# Steady large-particle count in a recirculating filtered slurry loop

**Student:** My diamond slurry leaves a tank, goes through a peristaltic pump, then through a filter, and returns to the tank. The pump adds $g$ large particles per unit volume on each pass, and the filter stops a fraction $\eta$ of them. So the tank should settle at $(1-\eta)g$. Why do I need a differential equation?

**Lecturer:** Your expression counts particles that have met the filter once. The survivors return to the tank, leave it again and meet the filter again, so the tank also holds particles from earlier passes. Let us fix the premises and count them all.

1. A "large" particle is one above a chosen cut-off size, which we take as the size that scratches. Its number per unit volume in the tank is $c(t)$, treated as a continuous mean count.
2. The loop is closed, in the order tank, pump, filter, tank. The tank volume $V$ is constant, and the volume flow $Q$ is the same at every point of the loop.
3. The tank is well mixed, so slurry leaves it with concentration $c$.
4. The pump raises the concentration of the slurry passing through it by $g>0$, whatever the values of $c$ and $Q$.
5. The filter removes a constant fraction $\eta$ of the large particles that reach it, with $0<\eta\le 1$, and releases none of those it has caught.
6. The lines hold no volume, and large particles neither settle, form nor break up in the tank.

**Student:** Then the concentration entering the filter is $c+g$, not $c$?

**Lecturer:** Yes, because the pump comes first. The filter passes the fraction $1-\eta$, so the slurry returning to the tank has concentration

$$c_{\text{ret}}=(1-\eta)(c+g).$$

The tank holds $Vc$ large particles. It gains $Qc_{\text{ret}}$ per unit time and loses $Qc$. Hence

$$V\frac{dc}{dt}=Q\left[(1-\eta)(c+g)-c\right]=Q\left[(1-\eta)g-\eta c\right].$$

The terms in $c$ combine as $(1-\eta)c-c=-\eta c$.

**Student:** And the steady value follows from setting the bracket to zero.

**Lecturer:** It does:

$$c_\infty=\frac{(1-\eta)g}{\eta}.$$

This is your first guess divided by $\eta$.

**Student:** I can follow the algebra, but where did the extra particles come from? Show me without the differential equation.

**Lecturer:** Sort the particles in the tank by the number $k$ of times they have passed the filter since the pump produced them. Let $c_k$ be the steady concentration of class $k$. Freshly produced particles enter the filter with concentration $g$, so those returning for the first time have concentration $(1-\eta)g$. In the steady state the inflow and outflow of each class balance, which gives

$$c_1=(1-\eta)g,\qquad c_k=(1-\eta)c_{k-1}\quad(k\ge 2).$$

Therefore $c_k=(1-\eta)^k g$. Since $0\le 1-\eta<1$, the geometric series converges:

$$\sum_{k=1}^{\infty}c_k=g\sum_{k=1}^{\infty}(1-\eta)^k=\frac{(1-\eta)g}{\eta}=c_\infty.$$

Your guess was the first term of this sum.

Summing the classes $c_k$ over all passes takes your guess to $c_\infty$, and the plot shows this sum against $\eta$, in units of $g$, beside its first term and its first three terms. For an efficient filter the three curves lie close together, and they meet at zero for $\eta=1$. As $\eta$ falls they separate, because more of the steady count comes from particles that have already passed the filter several times.

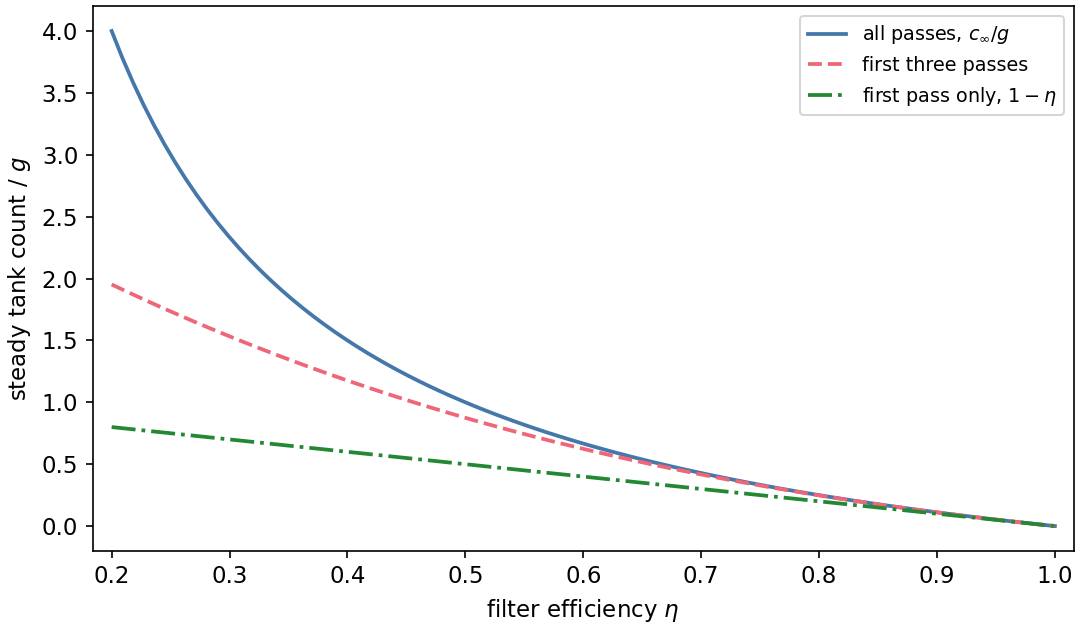

**Student:** Something still bothers me. If the count is steady, the filter must have stopped doing any net work.

**Lecturer:** Check what it catches. The concentration at its inlet is

$$c_\infty+g=\frac{(1-\eta)g+\eta g}{\eta}=\frac{g}{\eta}.$$

It removes the fraction $\eta$ of this, which is $g$ per unit volume. The filter therefore catches particles at the rate $Qg$, the rate at which the pump makes them. Its outlet carries $g/\eta-g=c_\infty$, so the returning slurry matches the tank.

**Student:** Suppose I put the filter before the pump instead. Surely the order cannot matter in a closed loop.

**Lecturer:** It matters for the tank. With the filter first, the returning concentration is $(1-\eta)c+g$. Setting this equal to $c$ gives $c=g/\eta$. The tank now receives the pump's new particles before any filter has met them, and its steady count is higher by $g$. We return to the original order, with the filter downstream of the pump.

**Student:** Now the approach to the steady state. The tank turns over in a time $V/Q$, so that should be the time constant.

**Lecturer:** Let $u=c-c_\infty$. Because $(1-\eta)g=\eta c_\infty$, the balance becomes

$$\frac{du}{dt}=-\frac{\eta Q}{V}u.$$

For constant $Q$, define $\tau=V/(\eta Q)$ and multiply by $\exp(t/\tau)$:

$$\frac{d}{dt}\left[u\exp(t/\tau)\right]=\left(\frac{du}{dt}+\frac{u}{\tau}\right)\exp(t/\tau)=0.$$

The bracket on the left keeps its initial value $c_0-c_\infty$, where $c_0=c(0)$. Thus

$$c(t)=c_\infty+(c_0-c_\infty)\exp(-t/\tau),\qquad \tau=\frac{V}{\eta Q}.$$

One turnover's worth of slurry passes the filter in $V/Q$, but a fraction $1-\eta$ of its large particles comes back. That is why $\eta$ appears in the denominator. For $\eta=1$ nothing comes back, and your time constant $V/Q$ is recovered.

**Student:** Then I will double the flow and halve the steady count.

**Lecturer:** You will halve $\tau$. The flow cancels from $c_\infty$, because under premise 4 a doubled flow doubles both the production rate and the filtering rate.

**Student:** But a peristaltic pump delivers pulses. You assumed a constant $Q$.

**Lecturer:** For the exponential in time, yes. Let the flow be $Q(t)\ge 0$ and measure progress by the number of tank volumes pumped,

$$n(t)=\frac{1}{V}\int_0^t Q(t')\,dt',\qquad \frac{dn}{dt}=\frac{Q(t)}{V}.$$

The equation for $u$ holds at each instant, so

$$\frac{d}{dt}\left[u\exp(\eta n)\right]=\left(\frac{du}{dt}+\eta\frac{Q}{V}u\right)\exp(\eta n)=0,$$

and therefore

$$c=c_\infty+(c_0-c_\infty)\exp(-\eta n).$$

Pulses change when a given volume has been pumped, but not the concentration reached after that volume. For a periodic flow with mean $\bar Q$, a whole number of periods lasting a total time $t$ gives $n=\bar Qt/V$. At those instants the pulsed loop has the same count as a loop with constant flow $\bar Q$. If the periodic flow continues with $\bar Q>0$, $n$ grows without bound and $c$ tends to $c_\infty$.

**Student:** How much must I pump before the slurry is clean enough?

**Lecturer:** Suppose the tank starts dirty and you accept a count of $(1+\delta)c_\infty$, with $\delta>0$, $\eta<1$ and $c_0>(1+\delta)c_\infty$. Setting $c$ equal to that target gives $\delta c_\infty=(c_0-c_\infty)\exp(-\eta n)$, so

$$n_\delta=\frac{1}{\eta}\ln\frac{c_0-c_\infty}{\delta c_\infty}.$$

At constant flow the corresponding time is $t_\delta=n_\delta V/Q$.

**Student:** Put numbers on my diamond loop.

**Lecturer:** Take a model loop with these values:

| Quantity | Value |
|---|---|
| Tank volume $V$ | 20000 cm³ |
| Mean flow $\bar Q$ | 40 cm³/s |
| Initial count $c_0$ | 5000 per cm³ |
| Accepted relative excess $\delta$ | 0.1 |
| Pump-generated count $g$, assumed | 400 per cm³ per pass |
| Filter efficiency $\eta$, assumed | 0.8 |

The steady tank count is

$$c_\infty=\frac{(1-\eta)g}{\eta},$$

which is 100 per cm³. The filter inlet then carries $g/\eta$, or 500 per cm³.

The time constant $V/(\eta\bar Q)$ is 625 s, compared with a turnover time $V/\bar Q$ of 500 s.

The initial count lies above the accepted value of 110 per cm³, so the cleaning formula applies. It gives $n_\delta$ = 7.74 tank volumes. A constant flow equal to the mean delivers them in 3870 s.

**Student:** And if I keep pumping after that?

**Lecturer:** The count moves closer to $c_\infty$ and stays above it, because $(c_0-c_\infty)\exp(-\eta n)$ remains positive. To lower the steady count itself, reduce $g$ or raise $\eta$: $c_\infty=g(1/\eta-1)$ is proportional to $g$ and falls as $\eta$ rises. In this model loop, the values of $g$ and $\eta$ set the final count at 100 large particles per cm³.